Dear Jonas,

Six cell voltages can locate the whole set of chemical potentials at which MgAl₂O₄ is stable, because each corner of that set is fixed by the coexistence of three phases. The readings below are made for this exercise and rounded to whole millivolts. From them I infer the formation energies of three oxides, test whether the spinel is stable, and carry your errors through to the range of a defect formation energy.

**Conventions and premises**

Temperature and pressure are fixed. Δμ_i is the chemical potential of element i per atom, measured from the pure element in its stable form; for oxygen this is half an O₂ molecule in the gas at standard pressure. The quantity g is the Gibbs energy of formation per formula unit. With its entropy term left out, g becomes the formation enthalpy ΔH_f, and the algebra is unchanged. All oxides have fixed composition. The competitors of the spinel are taken to be Mg, Al, O₂, MgO and Al₂O₃.

**Why corners suffice**

Take a host with N elements and ν_i > 0 atoms of element i per formula unit. Equilibrium with the host requires

Σ ν_i Δμ_i = g_host,

and a competitor with a_i atoms of element i does not form if

Σ a_i Δμ_i ≤ g_competitor.

For the elements themselves this reads Δμ_i ≤ 0. An intersection of half-spaces with a plane is convex. It is also bounded here: since no Δμ_j is positive, the host equation gives Δμ_i ≥ g_host/ν_i. The allowed set is therefore a convex polytope.

When is it empty? Leave out the host equation and let G be the largest value of Σ ν_i Δμ_i that the competitors permit. By the duality theorem of linear programming, G is the lowest energy of a mixture of competitors with the host's composition, which is the hull energy without the host. Lowering all Δμ_i together violates no inequality, so Σ ν_i Δμ_i can take every value up to G and none above it. The polytope is empty exactly when g_host > G, that is, when the host lies above the hull.

If g_host < G, start at a point where G is reached and lower every Δμ_i by (G − g_host)/Σν_i. The new point obeys the host equation and satisfies every inequality strictly. It has a neighbourhood of allowed points within the host plane, so the polytope has the full dimension N − 1.

A vertex in N − 1 dimensions needs N − 1 independent equalities. The host and at least N − 1 competitors coexist there: at least N phases.

The formation energy of a defect with charge q is

E_f = K − Σ n_i Δμ_i + qE_F,

where n_i counts atoms added (negative if removed), E_F is the Fermi level from the valence-band edge, and K contains what does not depend on Δμ_i or E_F. At fixed E_F this is linear in Δμ. Every point of the polytope is a weighted mean of vertices, so E_f there is the same weighted mean of vertex values. Its minimum and maximum are thus reached at vertices, though a whole edge may share an extreme value.

**The spinel polygon**

Write g(MgO) = −m, g(Al₂O₃) = −a and g(MgAl₂O₄) = −(m + a + w), with m and a positive. The lowest competing mixture is MgO + Al₂O₃, at −(m + a). Hence w is the depth of the spinel below the hull, and its sign decides stability.

Let z = Δμ_Mg + Δμ_O. The MgO condition is z ≤ −m. The host equation gives 2Δμ_Al + 3Δμ_O = −(m + a + w) − z, so the Al₂O₃ condition becomes z ≥ −(m + w). The allowed set lies in a strip of width w in z. It is empty for w < 0 and shrinks to a line segment at w = 0.

For w > 0 the strip is closed by Δμ_O ≤ 0 and Δμ_Al ≤ 0. If 3m > a + w, the condition Δμ_Mg ≤ 0 cuts nothing off, and four corners remain:

| Corner | Phases beside spinel | Δμ_Mg | Δμ_Al | Δμ_O |
|---|---|---|---|---|
| K1 | O₂, MgO | −m | −(a + w)/2 | 0 |
| K2 | O₂, Al₂O₃ | −m − w | −a/2 | 0 |
| K3 | Al, Al₂O₃ | −m − w + a/3 | 0 | −a/3 |
| K4 | Al, MgO | −m + (a + w)/3 | 0 | −(a + w)/3 |

**The readings**

U is the open-circuit voltage of an oxide-ion cell, taken as the O₂ reference electrode minus the sample. Φ is that of a Mg²⁺ cell, taken as the sample minus the pure Mg electrode. With reversible electrodes and electrolytes that conduct the named ion alone, two charges pass per atom, and

x = 2eU = −Δμ_O, y = 2eΦ = −Δμ_Mg.

| Corner | U (V) | Φ (V) |
|---|---|---|
| K1 | not used | 2.605 |
| K2 | not used | 2.757 |
| K3 | 2.363 | 0.397 |
| K4 | 2.423 | 0.175 |

Each reading has an independent error of mean zero and standard deviation σ = 5 mV, rounding included. In energy this is τ = 2eσ = 0.010 eV.

**Inferring the parameters**

Six readings face three unknowns. Group them into pairs and form differences and half-sums:

D₁ = x₄ − x₃ = w/3
D₂ = y₂ − y₁ = w
D₃ = y₃ − y₄ = 4w/3

H₁ = (x₃ + x₄)/2 = u
H₂ = (y₁ + y₂)/2 = v
H₃ = (y₃ + y₄)/2 = v − u

with u = a/3 + w/6 and v = m + w/2. The differences contain w alone, and the half-sums contain u and v alone.

For any pair of residuals r and r′, r² + r′² = (r − r′)²/2 + 2[(r + r′)/2]². The least-squares sum therefore splits into two separate problems. Minimising the difference part gives

w = (D₁/3 + D₂ + 4D₃/3)/(1/9 + 1 + 16/9) = (3/26)(D₁ + 3D₂ + 4D₃).

The half-sums should close: t = H₁ − H₂ + H₃ should vanish. Least squares shares the misfit equally,

u = H₁ − t/3, v = H₂ + t/3,

and then m = v − w/2 and a = 3u − w/2.

Your readings give D₁ = 0.120 eV, D₂ = 0.304 eV and D₃ = 0.444 eV, with a misfit t = -0.004 eV.

**Carrying the errors through**

Each D has variance 2τ², so

var w = 2τ²/(26/9) = 9τ²/13.

Each H has variance τ²/2. Writing u = (2H₁ + H₂ − H₃)/3 and v = (H₁ + 2H₂ + H₃)/3 gives

var u = var v = τ²/3, cov(u, v) = τ²/6.

The sum and the difference of two independent readings with equal variance are uncorrelated, so w is uncorrelated with u and v. It follows that

var m = (1/3 + 9/52)τ² = 79τ²/156,
var a = (3 + 9/52)τ² = 165τ²/52.

The spinel's own energy is −(v + 3u), with variance (1/3 + 3 + 1)τ² = 13τ²/3. The results are:

| Quantity | Value (eV) | Standard error (eV) |
|---|---|---|
| g(MgO) | -5.199 | 0.007 |
| g(Al₂O₃) | -14.200 | 0.018 |
| g(MgAl₂O₄) | -19.723 | 0.021 |
| w | 0.324 | 0.008 |

The depth w is 39 times its standard error. Within the model, the readings place the spinel below the hull, and the polygon has a finite area. The inferred values also satisfy 3m > a + w, so the four-corner shape is consistent.

The plot below shows this polygon for the inferred energies, with z = Δμ_Mg + Δμ_O drawn against Δμ_O. The allowed points lie between the two curves, in a strip 0.324 eV high that the O₂ limit closes on the right. On the left, the lower curve climbs steeply along the Al limit from K3 to K4, where it meets the MgO limit.

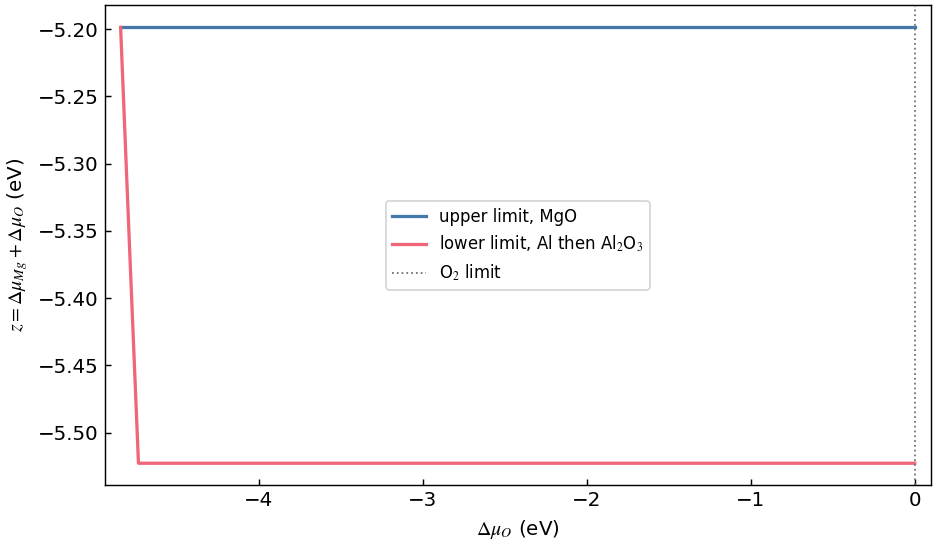

Please do not compute the error of w from the first three rows as if they were independent. That would give a variance of (79/156 + 165/52 + 13/3)τ² = 625τ²/78, and a standard error 3.4 times too large. The three energies share readings, and their common errors cancel in w.

**Does the model fit?**

The minimum of the squared residuals, divided by τ², is

χ² = {[(D₁ − w/3)² + (D₂ − w)² + (D₃ − 4w/3)²]/2 + 2t²/3}/τ².

Here it is 3.5. Six readings less three parameters make its expectation 3; for Gaussian errors its standard deviation is √6. The result lies within one standard deviation of expectation.

This test is blind to a common shift of the Mg readings. Suppose the Mg reference shifts all four y by the same β. The differences do not change, H₂ and H₃ both rise by β, and t stays put. Then m rises by β while a, w and χ² remain as they were. A shared shift γ of both x, by contrast, changes t by γ. It moves a by 2γ and m by γ/3, and again leaves w alone. Averaging over repeated readings with the same shift β does not remove it from m.

**What this says about defects**

The inferred corners, in eV, are:

| Corner | Δμ_Mg | Δμ_Al | Δμ_O |
|---|---|---|---|
| K1 | -5.199 | -7.262 | 0 |
| K2 | -5.523 | -7.100 | 0 |
| K3 | -0.789 | 0 | -4.733 |
| K4 | -0.357 | 0 | -4.841 |

For an oxygen vacancy n_O = −1, so E_f varies as Δμ_O. It is highest along the whole edge K1–K2 and lowest at K4. The span is

(a + w)/3 = u + w/6, with variance (1/3 + 1/52)τ² = 55τ²/156,

which gives 4.841 ± 0.006 eV.

For Al on a Mg site, one Al is added and one Mg removed, so E_f varies as Δμ_Mg − Δμ_Al. Its corner values are

K1: −m + (a + w)/2
K2: −m − w + a/2
K3: −m − w + a/3
K4: −m + (a + w)/3.

With a and w positive, the highest is K1 and the lowest K3. The span is

a/6 + 3w/2 = u/2 + 17w/12, with variance (1/12 + 289/208)τ² = 919τ²/624,

or 2.853 ± 0.012 eV. The term 289/208 comes from w and exceeds the 1/12 from u, so a better w is what sharpens this span most.

Both spans hold for any charge state at fixed E_F, because K and qE_F cancel. They also contain no m: the shift β of your Mg electrode moves the polygon without changing its shape, and leaves both spans intact.

Yours,
Clara